Appendix. Critical protective-film thickness for oxide–nitride selectivity

1. Premises and conventions

A fluorocarbon film of thickness h(t) ≥ 0 covers a flat substrate surface. The recess depth z(t) of the substrate is counted positive into the substrate, with z(0) = 0. All rates are thicknesses per unit time, ln is the natural logarithm, and the initial film thickness is h(0) = h0 ≥ 0. The derivation uses five premises.

(P1) Without any reaction of the substrate, the film gains thickness at the constant net rate G > 0. This rate is the deposition rate minus all film removal that does not involve the substrate.

(P2) The flux J that drives the substrate reaction is attenuated in the film with a constant decay length L, so that dJ/dx = −J/L at depth x in the film. The recession rate of the substrate is proportional to the flux that reaches the interface.

(P3) While a film is present, the removal of one unit of substrate thickness consumes s units of film thickness. The number s is positive and dimensionless.

(P4) If the surface is bare and its capacity to consume film exceeds the net supply G, the surface stays bare. It then recedes at its bare rate R.

(P5) G, L, s and R are constant in time for each surface. The oxide and the nitride surface exchange no material, and both start with the same film thickness h0.

Two words are used in a fixed sense. A surface "etches" if its film is absent from some finite time onward. A surface "stops" if its recess depth z(t) stays bounded as t → ∞.

2. The film balance

Integrating dJ/dx = −J/L from the film surface to the interface gives J(h) = J(0) exp(−h/L). Since the recession rate is proportional to this flux and equals R at h = 0,

dz/dt = R exp(−h/L).   (1)

By P3 the substrate reaction removes film at the rate s dz/dt. Subtracting this loss from the net deposition of P1 gives

dh/dt = G − sR exp(−h/L).   (2)

The product sR is the film-consuming capacity of the bare surface. Equation (2) holds whenever h > 0. It also holds at h = 0 if sR ≤ G, because the film then does not have to become negative. If h = 0 and sR > G, premise P4 replaces it by dh/dt = 0 and dz/dt = R.

3. The steady thickness and its instability

Write the right-hand side of (2) as F(h) = G − sR exp(−h/L). Setting F(h*) = 0 gives exp(−h*/L) = G/(sR), hence

h* = L ln(sR/G).   (3)

This thickness is positive if and only if sR > G. For sR < G it is negative, and no steady film exists in the physical range h ≥ 0.

The derivative of F is

F′(h) = (sR/L) exp(−h/L) > 0.   (4)

At the steady thickness, exp(−h*/L) = G/(sR) turns this into F′(h*) = G/L. A small deviation δ = h − h* therefore obeys, to first order,

dδ/dt = (G/L) δ,   (5)

and grows as exp(Gt/L). The steady thickness is unstable. The cause is a positive feedback: a thicker film weakens the substrate reaction, a weaker reaction consumes less film, and the film thickens further.

The separation into two outcomes does not depend on the linearisation. By (4), F increases strictly with h, so F is negative below h* and positive above it.

Case h0 < h*, with h0 > 0. Here F(h0) < 0 and the film thins. As h falls, F(h) falls too, so the thinning rate never drops below |F(h0)|. The film vanishes no later than t = h0/|F(h0)|. Because h* > h0 > 0 implies sR > G, premise P4 then keeps the surface bare.

Case h0 > h*. Here F(h0) > 0 and the film thickens. As h rises, F(h) rises too, so h(t) ≥ h0 + F(h0) t, and the thickness grows without bound.

If h0 = 0 and h* > 0, the surface is bare from the start and stays so by P4. If h0 = 0 and h* < 0, the second case applies and the film grows from zero.

4. Solution of the film balance

The variable u = exp(h/L) makes (2) linear. With du/dt = (u/L) dh/dt and exp(−h/L) = 1/u,

du/dt = (Gu − sR)/L = (G/L)(u − u*),   where u* = sR/G = exp(h*/L).   (6)

With u0 = exp(h0/L), integration gives u − u* = (u0 − u*) exp(Gt/L), and therefore

h(t) = L ln[u* + (u0 − u*) exp(Gt/L)].   (7)

This holds for all t ≥ 0 if u0 ≥ u*, and until the film vanishes if u0 < u*.

In the second case the clearing time t_c follows from u = 1:

1 − u* = (u0 − u*) exp(G t_c/L).

Both differences are negative. Dividing and taking the logarithm gives

t_c = (L/G) ln[(u* − 1)/(u* − u0)].   (8)

The argument is at least 1 because u0 ≥ 1, so t_c ≥ 0. As h0 approaches h* from below, u* − u0 tends to zero and t_c diverges logarithmically.

5. Recess depth and proof of the etch stop

A growing film lowers the recession rate, but a stop in the sense of Section 1 also requires the accumulated recess to remain finite. Combining (1) and (2) gives dh/dt = G − s dz/dt. Integration from 0 to t yields the film budget

s z(t) = Gt + h0 − h(t).   (9)

Insert (7) and write h0 = L ln u0 and Gt = L ln[exp(Gt/L)]. The three logarithms combine into

z(t) = (L/s) ln{ u0 / [u0 − u*(1 − exp(−Gt/L))] }.   (10)

Equation (10) has the same range of validity as (7). Three cases follow.

For u0 > u*, the denominator tends to u0 − u* > 0 as t → ∞. The recess depth rises to the finite limit

z∞ = (L/s) ln[u0/(u0 − u*)] = −(L/s) ln{1 − exp[−(h0 − h*)/L]}.   (11)

The surface stops.

For u0 = u*, the denominator is u* exp(−Gt/L), and (10) reduces to z = Gt/s. The film keeps its thickness while the substrate recedes steadily. The surface does not stop, and for h* > 0 it does not etch either.

For u0 < u*, the film clears at t_c. Setting h(t_c) = 0 in (9) gives the recess at that moment, and P4 gives the recess afterwards:

z(t) = (G t_c + h0)/s + R(t − t_c)   for t ≥ t_c.   (12)

The surface etches, and its recess depth is unbounded.

A surface with h* > 0 thus etches if and only if h0 < h*. Any surface stops if and only if h0 > h*.

6. The selectivity condition

Let the subscripts ox and nit denote the two surfaces. Each has its own critical thickness, obtained from (3) with its own parameters. Let s_ox R_ox ≠ G. The oxide then etches if and only if h0 < h*_ox, where h0 ≥ 0 makes h*_ox positive. The nitride stops if and only if h0 > h*_nit. Both happen together if and only if

h*_nit < h0 < h*_ox.   (13)

This is the selectivity condition. If h*_nit is negative, its left-hand part is fulfilled by every h0 ≥ 0, including an initially bare surface.

Now let G and L have common values on both surfaces. Then

h*_ox − h*_nit = L ln[s_ox R_ox/(s_nit R_nit)].   (14)

The net deposition rate cancels. Multiplying G by a factor k shifts both critical thicknesses by −L ln k and leaves their separation unchanged. The separation is positive if and only if s_ox R_ox > s_nit R_nit. What opens the window is thus the contrast in film-consuming capacity sR. A contrast in the bare recession rate R contributes through this product.

For a prescribed h0, exponentiating (13) turns it into a condition on the net deposition rate:

s_nit R_nit exp(−h0/L) < G < s_ox R_ox exp(−h0/L).   (15)

Below this range the nitride also clears. Above it the oxide also stops.

Within the window, define the selectivity after a time t as S(t) = z_ox(t)/z_nit(t). The numerator eventually grows at the rate R_ox by (12), while the denominator stays below the limit (11). Hence S(t) increases beyond any bound as t → ∞. Its value is a property of the chosen duration, and a selectivity quoted for this model needs that duration beside it.

7. The window for a finite recess and a finite clearing time

Condition (13) permits an arbitrarily long oxide clearing time near its upper edge and, if h*_nit ≥ 0, an arbitrarily large nitride recess near its lower edge. Prescribed limits on both quantities narrow the window.

Let the total nitride recess be at most z_m. From (11), the requirement z∞ ≤ z_m reads

1 − exp[−(h0 − h*_nit)/L] ≥ exp(−s_nit z_m/L).

Solving for h0 gives

h0 ≥ h_low = h*_nit − L ln[1 − exp(−s_nit z_m/L)].   (16)

The logarithm is negative, so h_low lies above h*_nit.

Let the oxide clear within a time t_m. From (8), the requirement t_c ≤ t_m reads (u*_ox − 1)/(u*_ox − u0) ≤ exp(G t_m/L). Since u*_ox − u0 is positive, this is equivalent to

h0 ≤ h_high = L ln[u*_ox − (u*_ox − 1) exp(−G t_m/L)].   (17)

The subtracted term is positive, so h_high lies below h*_ox. For z_m → ∞ and t_m → ∞ the two bounds return to the edges of (13). A film thickness that meets both limits exists if and only if h_high ≥ 0 and h_low ≤ h_high. The first inequality holds for every t_m ≥ 0 when h*_ox > 0, because the argument of the logarithm in (17) is then at least 1.

8. Numerical illustration: fluorocarbon film on SiOC and SiCN

In a model system, SiOC takes the role of the oxide and SiCN that of the nitride. Both carry a fluorocarbon film of initial thickness h0 = 1.7 nm, and the step lasts 30 s. All kinetic parameters are assumed, so the results belong to the model and are not measured properties of these materials.

Assumed for both surfaces: L = 1.0 nm and G = 0.10 nm/s.
Assumed for SiOC: R_ox = 2.0 nm/s and s_ox = 0.50.
Assumed for SiCN: R_nit = 1.0 nm/s and s_nit = 0.30.

Critical thicknesses. The film-consuming capacities sR are 1 nm/s for SiOC and 0.300 nm/s for SiCN. Equation (3) gives

h*_ox = 2.30 nm,
h*_nit = 1.10 nm.

The initial thickness lies between them, so condition (13) is met: SiOC etches and SiCN stops. The window is 1.20 nm wide.

SiOC. By (8) the film clears after t_c = 6.87 s. The recess at that moment is 4.77 nm. By (12) it reaches 51.0 nm at the end of the step.

SiCN. By (7) the film has grown to 3.96 nm at the end of the step. The recess is then 2.45 nm by (10), and its limit for unlimited time is 2.65 nm by (11).

Selectivity. The ratio of the two recess depths at the end of the step is S = 20.8. The ratio of the bare recession rates, R_ox/R_nit, is 2. The film therefore raises the selectivity above that of the bare surfaces.

Narrowed window. Let the SiCN recess be limited to z_m = 3 nm and the SiOC clearing time to t_m = 10 s. Equations (16) and (17) then require

1.62 nm ≤ h0 ≤ 1.90 nm.

The chosen film thickness satisfies both limits. The permitted interval has shrunk from 1.20 nm to 0.280 nm.

The narrowing of window (13) by the limits (16) and (17) is plotted against the net deposition rate G, with z_m = 3 nm, t_m = 10 s and the assumed values of L, s and R held fixed. The critical thicknesses h*_ox and h*_nit fall with rising G at a constant separation, while the narrowed interval between h_low and h_high changes its width. At small G, h_high lies below h_low, so no film thickness meets both limits even though the window (13) is still open.

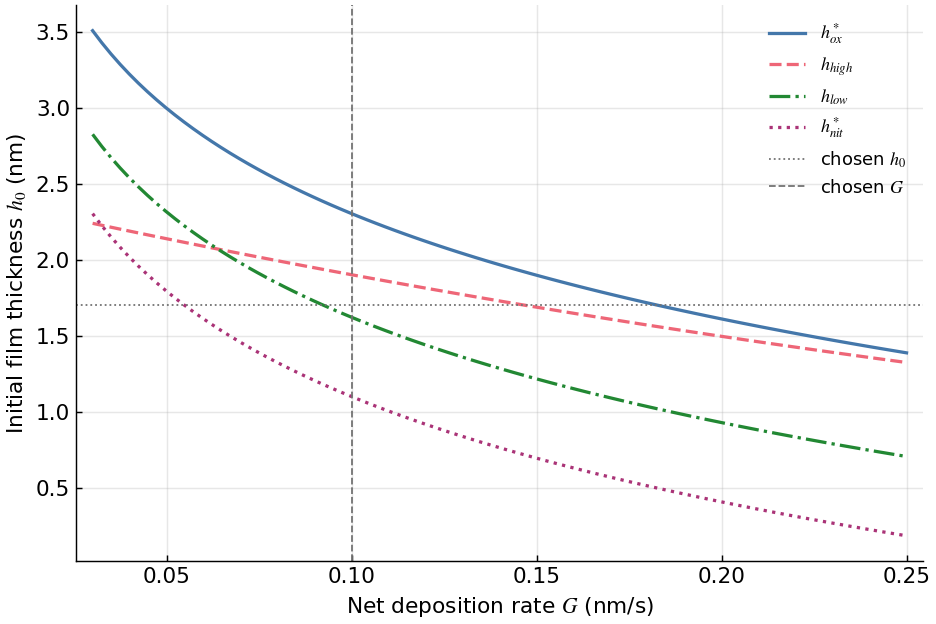

